## Sheet conductance and trap parameters from the slopes of an IGZO transistor

The transconductance and the output conductance of a gradual-channel transistor add up to the sheet conductance at the source, multiplied by the width-to-length ratio. This section derives the identity and uses it to infer the tail and deep-state parameters of a model IGZO transistor from electrical readings.

### The sum identity

The transistor is n-type, its source is grounded, and all voltages are referred to the source. The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The drain current $I_D$ is positive when conventional current enters the drain. The premises are:

1. The current is steady, and the lateral field is left out of the vertical electrostatics (gradual channel).
2. Free and trapped electrons at each $x$ share one quasi-Fermi level $E_F(x)=E_F(0)-qV(x)$, which defines the channel voltage $V$.
3. The sheet conductance $G$ depends on the terminal voltages and on position through $u=V_G-V$ alone, and is continuous in $u$.
4. The contacts are ideal, so $V(0)=0$ and $V(L)=V_D$.

Drift and diffusion together are driven by the gradient of $E_F$, so that

$$I_D=W\,G(V_G-V)\,\frac{dV}{dx}.$$

The current is the same at every $x$. Integration over the channel, followed by the substitution $u=V_G-V$, gives

$$I_D=\frac{W}{L}\int_{V_G-V_D}^{V_G}G(u)\,du .$$

Let $g_m=\partial I_D/\partial V_G$ at fixed $V_D$ and $g_d=\partial I_D/\partial V_D$ at fixed $V_G$. Differentiating the limits of the integral yields

$$g_m=\frac{W}{L}\left[G(V_G)-G(V_G-V_D)\right],\qquad g_d=\frac{W}{L}\,G(V_G-V_D),$$

and therefore

$$S(V_G)\equiv g_m+g_d=\frac{W}{L}\,G(V_G).$$

The drain voltage has dropped out. No form of the trap distribution was used, so the identity holds for every distribution that satisfies the four premises. The expression for $g_d$ gives a second relation between readings at two gate voltages $V_1<V_2$:

$$g_d(V_G=V_2,\;V_D=V_2-V_1)=S(V_1).$$

### The problem

The following readings were made for this exercise and rounded as data are. The temperature is 300 K, $W/L$ is 5, and the gate oxide is 100 nm thick with an assumed relative permittivity of 4.

| $V_G$ (V) | $V_D$ (V) | $g_m$ (nA/V) | $g_d$ (nA/V) |
|---|---|---|---|
| 6 | 1 | 198 | 421 |
| 6 | 2 | 360 | 259 |
| 6 | 15 | 624 | 2 |
| 12 | 1 | 305 | 1907 |
| 12 | 6 | 1595 | 617 |
| 12 | 15 | 2208 | 3 |

At a drain voltage of 15 V the currents are $I_1$ = 1120 nA for $V_G=V_1$ = 6 V and $I_2$ = 9270 nA for $V_G=V_2$ = 12 V. Each conductance reading has a standard error $\sigma_g$ of 4 nA/V, and each of these currents has a relative standard error $r$ of 0.4 %. All errors are independent.

Find the characteristic temperature of the tail states, the areal density of filled deep states, and the effective mobility at the source for $V_G=V_2$, each with its standard error.

### A model for the sheet conductance

Inferring trap parameters requires a specific $G(u)$. Let the potential be uniform across the thickness of the film, and let $\zeta=E_c-E_F$ be the distance of the quasi-Fermi level below the band edge. The tail has the density of states $g_0\exp[(E-E_c)/k_BT_t]$ with $T_t>T$. In the model this exponential is continued through all energies in the occupation integral. With $z=(E-E_F)/k_BT$,

$$\int_{-\infty}^{\infty}\frac{e^{zT/T_t}}{1+e^{z}}\,dz=\frac{\pi}{\sin(\pi T/T_t)},$$

so the areal density of tail electrons obeys $N_t\propto e^{-\zeta/k_BT_t}$. The band electrons are nondegenerate, with areal density $n_s\propto e^{-\zeta/k_BT}$. Eliminating $\zeta$ gives

$$n_s\propto N_t^{\,p},\qquad p=\frac{T_t}{T}.$$

The deep states are taken as filled acceptors of areal density $N_D$. In Gauss's law the film potential is replaced by a constant, and the charge of the band electrons is left out. With the oxide capacitance per area $C_i$,

$$C_i(u-V_R)=qN_D+qN_t .$$

Here $V_R$ collects the flat-band voltage and the constant film potential; its assumed value is 0.5 V. With a constant band mobility $\mu_0$, so that $G=q\mu_0n_s$, the model becomes

$$G(u)=A\,(u-V_0)^p\quad(u>V_0),\qquad V_0=V_R+\frac{qN_D}{C_i},$$

and $G=0$ for $u\le V_0$. The deep states set the threshold $V_0$, and the tail sets the exponent $p$.

The channel is saturated when $V_D\ge V_G-V_0$. The current integral then starts effectively at $u=V_0$:

$$I_{\rm sat}=\frac{W}{L}\,\frac{A\,(V_G-V_0)^{p+1}}{p+1}.$$

Division by $S(V_G)$ removes both $A$ and $W/L$:

$$y\equiv\frac{I_{\rm sat}}{S}=\frac{V_G-V_0}{p+1}.$$

Two gate voltages thus determine both unknowns. With $\Delta=V_2-V_1$ and $m=p+1$,

$$m=\frac{\Delta}{y_2-y_1},\qquad V_0=V_1-m\,y_1 .$$

### Inference from the readings

**Step 1: test the identity.** The sums at $V_1$ are 619, 619 and 626 nA/V. Those at $V_2$ are 2212, 2212 and 2211 nA/V. Their means are

- $S_1$ = 621.3 nA/V,
- $S_2$ = 2211.7 nA/V.

A sum of two readings has variance $2\sigma_g^2$. The squared deviations from the two means, added and divided by this variance, give 1.04. The expected value is 4, since six sums determine two means. The scatter therefore gives no evidence against a sum that is independent of $V_D$.

The second relation compares $g_d$ = 617 nA/V, read at $V_G=V_2$ and $V_D=\Delta$, with $S_1$. They differ by 4.3 nA/V, which is less than the standard error of the difference, 5.2 nA/V.

**Step 2: form the ratios.** The currents divided by the mean sums give $y_1$ = 1.803 V and $y_2$ = 4.191 V. Hence $p$ = 1.512 and $V_0$ = 1.47 V. Both currents were read at a drain voltage above $V_G-V_0$, as the saturation formula requires.

**Step 3: convert to trap parameters.** The tail temperature is $T_t=pT$, and the deep-state density is $N_D=C_i(V_0-V_R)/q$. Write $x_j=V_j-V_0=m\,y_j$ for the two overdrives. The effective mobility at the source is defined by

$$\mu_2=\frac{G(V_2)}{C_i\,x_2}=\frac{L}{W}\,\frac{S_2}{C_i\,x_2}.$$

It fixes the remaining model parameter through $A=C_i\mu_2x_2^{\,1-p}$.

### How the data errors carry through

Let $i_j=\delta I_j/I_j$ and $s_j=\delta S_j/S_j$ be small relative errors, and let $\eta_j=i_j-s_j$ be the resulting relative error of $y_j$. Each $S_j$ is the mean of three sums, so its standard error is

$$\sigma_S=\sigma_g\sqrt{2/3},$$

which is 3.27 nA/V. The variance of $\eta_j$ is $\sigma_{\eta j}^2=r^2+(\sigma_S/S_j)^2$.

Define $a=y_1/(y_2-y_1)=x_1/\Delta$. Differentiation of $m=\Delta/(y_2-y_1)$ gives

$$\frac{\delta m}{m}=a\,\eta_1-(1+a)\,\eta_2 .$$

For the threshold, $\delta V_0=-y_1\,\delta m-m\,y_1\eta_1$. Inserting $\delta m$ gives

$$\delta V_0=m\,y_1(1+a)(\eta_2-\eta_1)=\frac{x_1x_2}{\Delta}(\eta_2-\eta_1).$$

The mobility is proportional to $S_2/x_2=S_2^2/(mI_2)$, so

$$\frac{\delta\mu_2}{\mu_2}=2s_2-i_2-\frac{\delta m}{m}
=(1-a)s_2+a\,i_2-a\,i_1+a\,s_1 .$$

Since the reading errors are independent, the standard errors follow as

$$\sigma_p=m\sqrt{a^2\sigma_{\eta1}^2+(1+a)^2\sigma_{\eta2}^2},\qquad
\sigma_{V_0}=\frac{x_1x_2}{\Delta}\sqrt{\sigma_{\eta1}^2+\sigma_{\eta2}^2},$$

$$\frac{\sigma_\mu}{\mu_2}=\sqrt{(1-a)^2\frac{\sigma_S^2}{S_2^2}+a^2\left(2r^2+\frac{\sigma_S^2}{S_1^2}\right)} .$$

The conversions are linear, so $\sigma_{T_t}=T\sigma_p$ and $\sigma_{N_D}=C_i\sigma_{V_0}/q$. The temperature, the oxide data, $W/L$ and $V_R$ are held fixed here.

| Quantity | Estimate | Standard error |
|---|---|---|
| $p$ | 1.512 | 0.023 |
| $V_0$ (V) | 1.47 | 0.06 |
| $T_t$ (K) | 454 | 7 |
| $k_BT_t$ (meV) | 39.1 | 0.6 |
| $N_D$ (cm⁻²) | 2.15 × 10¹¹ | 1.4 × 10¹⁰ |
| $\mu_2$ (cm²/(V s)) | 1.186 | 0.007 |

These are parameters of the model transistor. The error formulas also show which readings matter:

- The larger contribution to $\sigma_p$ comes from the data at $V_2$, and the larger contribution to $\sigma_{V_0}$ from the data at $V_1$.
- If every current is misread by the same small relative amount $\epsilon$, the conductances are misread by it too. Then $\eta_1=\eta_2=0$, so $p$ and $V_0$ do not change, whereas $\mu_2$ changes by the relative amount $\epsilon$.
- If $V_2$ is raised at fixed $V_1$, then $a=x_1/\Delta$ falls. For fixed relative errors of the ratios, both $\sigma_p$ and $\sigma_{V_0}$ fall with it.

### Consistency of the solution

The inferred model predicts every output conductance in the unsaturated channel:

$$g_d=S_2\left(\frac{V_G-V_D-V_0}{x_2}\right)^p .$$

For the four unsaturated rows of the data table, in order, this gives 424, 256, 1902 and 618 nA/V. The root-mean-square difference from the readings is 3.3 nA/V, which is below $\sigma_g$. These readings had entered the inference only through their sums with $g_m$.

The plot below shows the inferred $S(u)=(W/L)\,G(u)$ for $p$ = 1.512 and $V_0$ = 1.47 V, with the four unsaturated output conductances placed at $u=V_G-V_D$ and the mean sums at $u=V_G$. Readings from both gate voltages fall on the same curve, and at $u=V_1$ the output conductance read at $V_G=V_2$ nearly coincides with $S_1$.

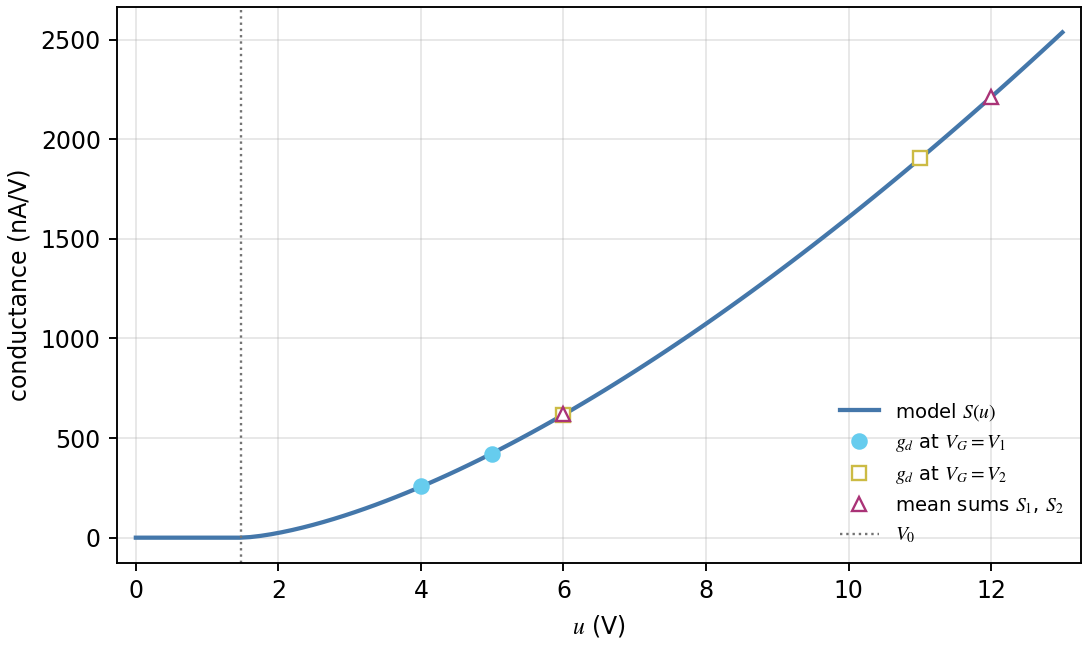

Two simplifications in Gauss's law can be examined with the inferred values. Between the source ends at $V_1$ and $V_2$, the model changes $\zeta/q$ by

$$\frac{k_BT_t}{q}\ln\frac{x_2}{x_1},$$

in magnitude, which is 0.033 V. This is less than one hundredth of $\Delta$ and also less than $\sigma_{V_0}$.

The ratio of band charge to tail charge at the source is $n_s/N_t=\mu_2/\mu_0$ for $V_G=V_2$. With an assumed band mobility of 20 cm²/(V s) it is 0.059, less than one tenth. Elsewhere in the channel the ratio scales as $(u-V_0)^{p-1}$. Because $p>1$, it is largest at the source, so the bound of one tenth covers the whole conducting channel at both gate voltages.